Dear colleague,

The first calculation below is **wrong**: it finds the threshold of a dual-work-function DRAM access transistor by averaging the thresholds of its gate segments by length.

**The model**

Take an n-channel transistor with its source at $x=0$ and its drain at $x=L$. The gate segments have lengths $L_i$, and their work functions set thresholds $V_i$. They share the width $W$, the mobility $\mu$ and a constant subthreshold factor $n$. Voltages are measured from the source, at fixed body bias.

I assume a steady state, weak inversion with Boltzmann statistics along the whole channel, and no generation, recombination or gate leakage. The segments are long, meaning that the model assigns zero length to the regions where the surface potential adjusts, at the joints and at the ends.

Write $\phi=kT/q$ and $s=n\phi$. In segment $i$, the magnitude $Q$ of the electron sheet charge and the drain current $I$ obey

$$Q=Q_0\,e^{(V_G-V_i)/s}\,e^{-V/\phi},\qquad I=W\mu Q\,\frac{dV}{dx}.\tag{1}$$

Here $V_G$ is the gate voltage and $Q_0$ is the common sheet charge that defines threshold. The electron quasi-Fermi potential $V(x)$ runs continuously from $0$ to the drain voltage $V_D>0$. Inside a segment, (1) gives $I=-W\mu\phi\,dQ/dx$, a diffusion current.

For a uniform gate of threshold $V_T$, integration of (1) yields

$$I=I_0\,e^{(V_G-V_T)/s}\left(1-e^{-V_D/\phi}\right),\qquad I_0=\frac{W\mu Q_0\phi}{L}.\tag{2}$$

The effective threshold $V_{T,\mathrm{eff}}$ is the $V_T$ for which (2) reproduces the current of the segmented gate at the same total length.

Your setting has two segments whose thresholds differ by $\Delta=V_H-V_L=$ 0.4 V, at 95 °C. I assume $n=$ 1.3, $V_L=$ 0.3 V, $I_0=$ 100 nA and a high-threshold length fraction $f=L_H/L=$ 0.5, with an assumed off state of $V_G=$ 0 V and $V_D=$ 1 V. Then $s=$ 41.2 mV. All results below belong to this model.

**The wrong attempt**

Suppose that each segment contributes to the threshold in proportion to its length:

$$\bar V=\sum_i\frac{L_i}{L}V_i=V_L+f\Delta.\qquad\textbf{(wrong)}\tag{3}$$

This gives 0.500 V, and (2) turns it into the wrong off current $I_{\mathrm{wrong}}=$ 5.43 × 10⁻¹³ A.

**The symptom**

Integrate (1) across one segment, with $V=a_i$ at its source end and $V=b_i$ at its drain end:

$$I\,\frac{L_i}{L}\,e^{V_i/s}=I_0\,e^{V_G/s}\left(e^{-a_i/\phi}-e^{-b_i/\phi}\right).\tag{4}$$

Since $V$ rises along the channel, $0\le a_i<b_i\le V_D$, and the bracket cannot exceed $1-e^{-V_D/\phi}$. Applied to the high-threshold segment, this gives

$$I\le I_{\max}=\frac{I_0}{f}\,e^{(V_G-V_H)/s}\left(1-e^{-V_D/\phi}\right).\tag{5}$$

The ceiling is the current that this segment would carry alone with the whole drain voltage across it, 8.51 × 10⁻¹⁵ A. The wrong answer is 63.8 times as large. It claims that adding a segment in series raises the current.

**The faulty line**

The fault is (3). Equation (4) has the form of Ohm's law, with the drop in $e^{-V/\phi}$ as the driving force and a resistance proportional to $L_ie^{V_i/s}$. Series resistances add, so the quantity to average is $e^{V_i/s}$. Averaging $V_i$ replaces the weighted arithmetic mean of these exponentials by their weighted geometric mean.

**The mended derivation**

The current is the same in every segment, and continuity of $V$ gives $b_i=a_{i+1}$. When we sum (4) over the segments, the interior terms cancel:

$$I\sum_i\frac{L_i}{L}\,e^{V_i/s}=I_0\,e^{V_G/s}\left(1-e^{-V_D/\phi}\right).$$

Comparison with (2) gives

$$\boxed{V_{T,\mathrm{eff}}=\frac{nkT}{q}\ln\left[\sum_i\frac{L_i}{L}\exp\left(\frac{qV_i}{nkT}\right)\right]}\tag{6}$$

whatever the order of the segments. For two segments, taking $e^{V_H/s}$ out of the sum leaves

$$V_{T,\mathrm{eff}}=V_H-s\ln\frac1f+s\ln\left(1+\frac{1-f}{f}\,e^{-\Delta/s}\right).\tag{7}$$

In your setting the last term is 2.5 × 10⁻⁶ V, against a length penalty $s\ln(1/f)$ of 28.6 mV. The high-threshold segment therefore controls the off current, and its incomplete coverage of the channel costs a threshold reduction logarithmic in $f$. The results are $V_{T,\mathrm{eff}}=$ 0.671 V and $I=$ 8.51 × 10⁻¹⁵ A, which lies below the ceiling (5) by a fraction 6.1 × 10⁻⁵.

**The size of the error**

An arithmetic mean is at least as large as the corresponding geometric mean, so $V_{T,\mathrm{eff}}\ge\bar V$. The slip overestimates the current by

$$\frac{I_{\mathrm{wrong}}}{I}=e^{(V_{T,\mathrm{eff}}-\bar V)/s}=f\,e^{(1-f)\Delta/s}+(1-f)\,e^{-f\Delta/s},$$

which is $\cosh(\Delta/2s)$ for equal lengths. In your setting the threshold comes out 171 mV too low and the off current 63.8 times too high. Both currents have the same dependence on $V_D$, so the time for a storage capacitor on the drain to discharge through the channel between two given voltages is underestimated by that same factor.

You can separate the two rules by changing $f$ at fixed total length:

| $f$ | Wrong $\bar V$ (V) | $V_{T,\mathrm{eff}}$ (V) | $I_{\mathrm{wrong}}/I$ |
|---|---|---|---|
| 1/4 | 0.400 | 0.643 | 361 |
| 1/2 | 0.500 | 0.671 | 63.8 |
| 3/4 | 0.600 | 0.688 | 8.47 |

On going from $f=1/2$ to $f=1/4$, the wrong rule predicts a threshold drop of 100 mV and a current larger by a factor of 11.3. Equation (6) predicts a drop of 28.6 mV and a factor of 2.00.

The plot below shows both thresholds against $f$, for $V_L=$ 0.3 V, $\Delta=$ 0.4 V and $s=$ 41.2 mV. They agree at $f=1$, but as the high-threshold segment shortens, the wrong average $\bar V$ falls along a straight line toward $V_L$. The true $V_{T,\mathrm{eff}}$ falls only by about $s\ln(1/f)$, so it stays near $V_H$ until that segment covers a small part of the channel.

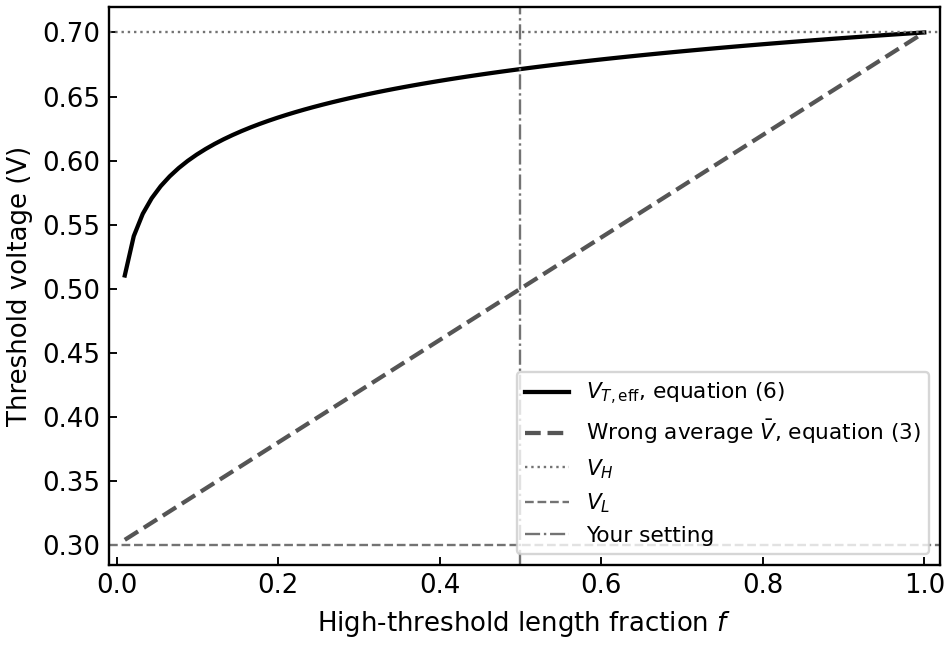

Best regards